# Stefan flow in diffusion-limited vapour etching

**Student:** F₂ etches the silicon floor of a via 50 µm deep. The F₂ mole fraction is $y_0$ at the mouth and zero at a perfectly consuming floor. Why isn't the flux simply $DCy_0/L$, the diffusivity times the concentration drop over the depth?

**Lecturer:** Because the reaction changes the number of gas molecules:

$$\mathrm{Si(s)}+2\,\mathrm{F_2(g)}\rightarrow\mathrm{SiF_4(g)}.$$

Each F₂ molecule consumed returns $n=1/2$ gas molecule. The mismatch drives a flow of the whole mixture, the Stefan flow, and this flow carries F₂ too. The inward flux is

$$J=\frac{DC}{L(n-1)}\ln\!\left[1+(n-1)y_0\right].$$

Here $J$ counts reactant molecules per area and time, positive from mouth to floor. $C$ is the total number of gas molecules per volume, $L$ the depth, and $D$ the one effective diffusivity. The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=L$. I take $0<y_0\le1$ and $n>0$; the case $n=1$ is a limit.

**Student:** With $n=1/2$ the prefactor is negative. That looks like a flux out of the via.

**Lecturer:** The logarithm is negative as well, since its argument $1-y_0/2$ is below one. The quotient is positive.

## First derivation: integrate the flux law

**Student:** SiF₄ comes out. Shouldn't the mixture then flow outward and hold the F₂ back?

**Lecturer:** Count both directions. In steady state, with inert sidewalls and a constant cross-section, every species flux is independent of $z$. The reactant flux is $J$, the product flux is $-nJ$, and a nonreactive diluent has zero net flux. The total is

$$N=J-nJ=(1-n)J.$$

For $n=1/2$ this is $J/2$, directed inward. The mixture flows towards the floor and helps the F₂ along.

**Student:** But you hold the pressure uniform. What sets the flow?

**Lecturer:** The count at the floor does. Uniform pressure and temperature fix $C=p/(k_BT)$ for an ideal gas, and the stoichiometry fixes $N$. The molar-average velocity is $N/C$. Fick's law relative to that velocity gives the reactant flux as a carried part plus a diffusive part:

$$J=yN-CD\frac{dy}{dz}=(1-n)yJ-CD\frac{dy}{dz}.$$

Collect the terms in $J$:

$$J\left[1-(1-n)y\right]=-CD\frac{dy}{dz}.$$

The bracket equals $(1-y)+ny$, which is positive for $0\le y\le1$, so we may divide by it. Integrate from the mouth, where $y=y_0$, to the floor, where $y=0$:

$$\frac{JL}{CD}=\int_0^{y_0}\frac{dy}{1-(1-n)y}
=\frac{\ln[1+(n-1)y_0]}{n-1}.$$

Multiplying by $CD/L$ gives the stated flux.

**Student:** Where did the SiF₄ mole fraction at the mouth go?

**Lecturer:** It never entered. The product acts through its flux, and stoichiometry ties that flux to $J$. At a given $y_0$, exchanging product for diluent at the mouth leaves $J$ unchanged in this model.

**Student:** And if $n=1$, you divide by zero.

**Lecturer:** Take the limit. As $\varepsilon=n-1$ goes to zero, $\ln(1+\varepsilon y_0)/\varepsilon$ goes to $y_0$, and $J$ becomes $DCy_0/L$. Your first formula is the case of no Stefan flow.

## Second derivation: count random walkers

**Student:** I'd trust it more if you got there without the flux law.

**Lecturer:** Then follow molecules. Divide the depth into $M$ steps of length $a=L/M$. Layer 0 is the mouth and layer $M$ the floor. A molecule of any species hops inward at rate $k_+$ and outward at rate $k_-$. Its mean velocity $u$ and diffusivity $D$ are

$$u=a(k_+-k_-),\qquad D=\frac{a^2(k_++k_-)}{2},$$

so that

$$k_\pm=\frac{D}{a^2}\pm\frac{u}{2a}.$$

Both rates are positive once $a$ is small enough.

**Student:** A reactant molecule that enters layer 1 may wander straight back out.

**Lecturer:** So compute its chance of reaching the floor first. Let $p_i$ be that chance from layer $i$, with $p_0=0$ and $p_M=1$. The next hop is inward or outward in the ratio $k_+:k_-$, hence

$$(k_++k_-)p_i=k_+p_{i+1}+k_-p_{i-1}.$$

With $r=k_-/k_+$ this rearranges to

$$p_{i+1}-p_i=r\,(p_i-p_{i-1}).$$

The increments form a geometric sequence that starts with $p_1$ and sums to one:

$$p_1\left(1+r+\dots+r^{M-1}\right)=1,
\qquad p_1=\frac{1-r}{1-r^M}\quad(r\ne1).$$

**Student:** That's a probability. I asked for a flux.

**Lecturer:** Per unit area, layer 0 holds $aCy_0$ reactant molecules, and they enter layer 1 at the rate $k_+aCy_0$. In steady state the floor consumes the fraction $p_1$ of these entrants:

$$J=k_+aCy_0\,\frac{1-r}{1-r^M}=\frac{Cy_0u}{1-r^M}.$$

Now refine the layers at fixed $L$. Inserting the rates gives

$$r=\frac{1-ua/(2D)}{1+ua/(2D)},\qquad M\ln r\rightarrow-\frac{uL}{D},$$

and therefore

$$J=\frac{Cy_0u}{1-e^{-uL/D}}.$$

**Student:** You still don't know $u$. You can't just insert the Stefan velocity from before.

**Lecturer:** The walkers supply it. For a species with concentration $c_i$ in layer $i$, the net flux between neighbouring layers is $a(k_+c_i-k_-c_{i+1})$. Sum over all species. They share the hop rates, and their concentrations add to $C$ in each layer, so the total is $a(k_+-k_-)C=uC$. The floor count says that the same total is $(1-n)J$. Thus

$$uC=(1-n)J=\frac{(1-n)Cy_0u}{1-e^{-uL/D}}.$$

For $n\ne1$ the flux $J$ is positive, so $u$ is nonzero and can be divided out:

$$e^{-uL/D}=1-(1-n)y_0,
\qquad u=-\frac{D}{L}\ln[1+(n-1)y_0].$$

Finally,

$$J=\frac{Cu}{1-n}=\frac{DC}{L(n-1)}\ln[1+(n-1)y_0].$$

**Student:** Same expression, and no concentration profile was solved.

## The via in numbers

**Student:** Does the correction matter for this via?

**Lecturer:** Take $T=$ 300 K, $p=$ 10⁵ Pa and $y_0=$ 0.8, the rest of the mouth gas being diluent. Let the model have an assumed diffusivity of 0.1 cm²/s. The total density is 2.41 × 10¹⁹ cm⁻³.

| Model quantity | Value |
|---|---|
| Flux without Stefan flow, $DCy_0/L$ | 3.86 × 10²⁰ cm⁻² s⁻¹ |
| Flux with Stefan flow, $J$ | 4.93 × 10²⁰ cm⁻² s⁻¹ |
| Ratio of the two | 1.28 |
| Inward mixture velocity, $u$ | 10.2 cm/s |

The Stefan flow raises the flux by 27.7 percent. Since two F₂ molecules remove one silicon atom, the silicon removal flux is $J/2$, or 2.47 × 10²⁰ cm⁻² s⁻¹.

**Student:** Would a different diffusivity change that percentage?

**Lecturer:** No. In the ratio, $D$, $C$ and $L$ cancel:

$$\frac{J}{DCy_0/L}=\frac{\ln[1+(n-1)y_0]}{(n-1)y_0}.$$

For $n=1/2$, set $x=y_0/2$. The ratio is $-\ln(1-x)/x=1+x/2+x^2/3+\dots$, which exceeds one and grows with $y_0$. For undiluted F₂ at the mouth, $y_0=1$, it reaches $2\ln2=$ 1.39.

The flux ratio $J/(DCy_0/L)$ is plotted here against $y_0$, with $n$ held at 1/2 on one curve and at 2 on the other. Both start near the level of no Stefan flow when the reactant is dilute and move away from it as $y_0$ grows. For $n=1/2$ the inward flow raises the flux, while for $n=2$ the mixture flows outward and lowers it.

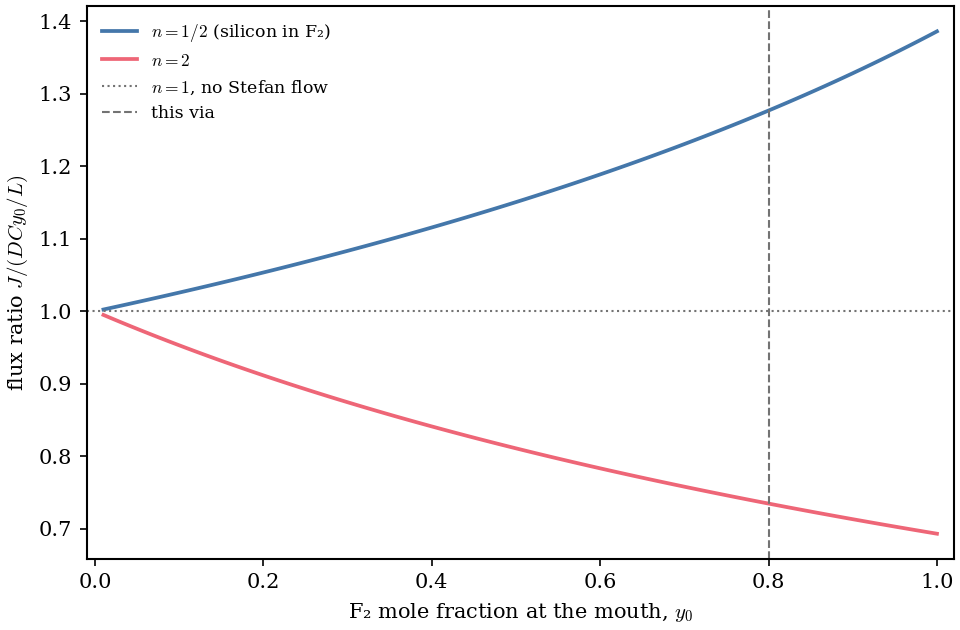

## What each route assumes

**Student:** Then tell me what I have to grant you, route by route.

**Lecturer:** Both routes share these premises:

- The gas is ideal, with uniform temperature and pressure, and transport is continuum diffusion in one dimension with constant $D$.
- The state is steady, and the floor is treated as fixed at depth $L$.
- The sidewalls are inert, the cross-section is constant, and no reaction occurs in the gas.
- The mouth is held at $y_0$, and the floor consumes every arriving reactant molecule, so $y(L)=0$.
- Each consumed reactant molecule releases $n$ gas molecules, and the diluent has no net flux.

The first route adds Fick's law for the reactant, written relative to the molar-average velocity. It needs the effective diffusivity of the reactant and no separate flux law for the product or diluent.

The second route replaces Fick's law by random hops whose rates don't depend on position or on earlier hops. It requires equal hop rates for all species, because that equality identifies the walkers' drift with the total flux divided by $C$.

**Student:** So the first asks for a flux law for one species, and the second for a hopping rule shared by all.

**Lecturer:** Yes, and the count of molecules at the floor closes both.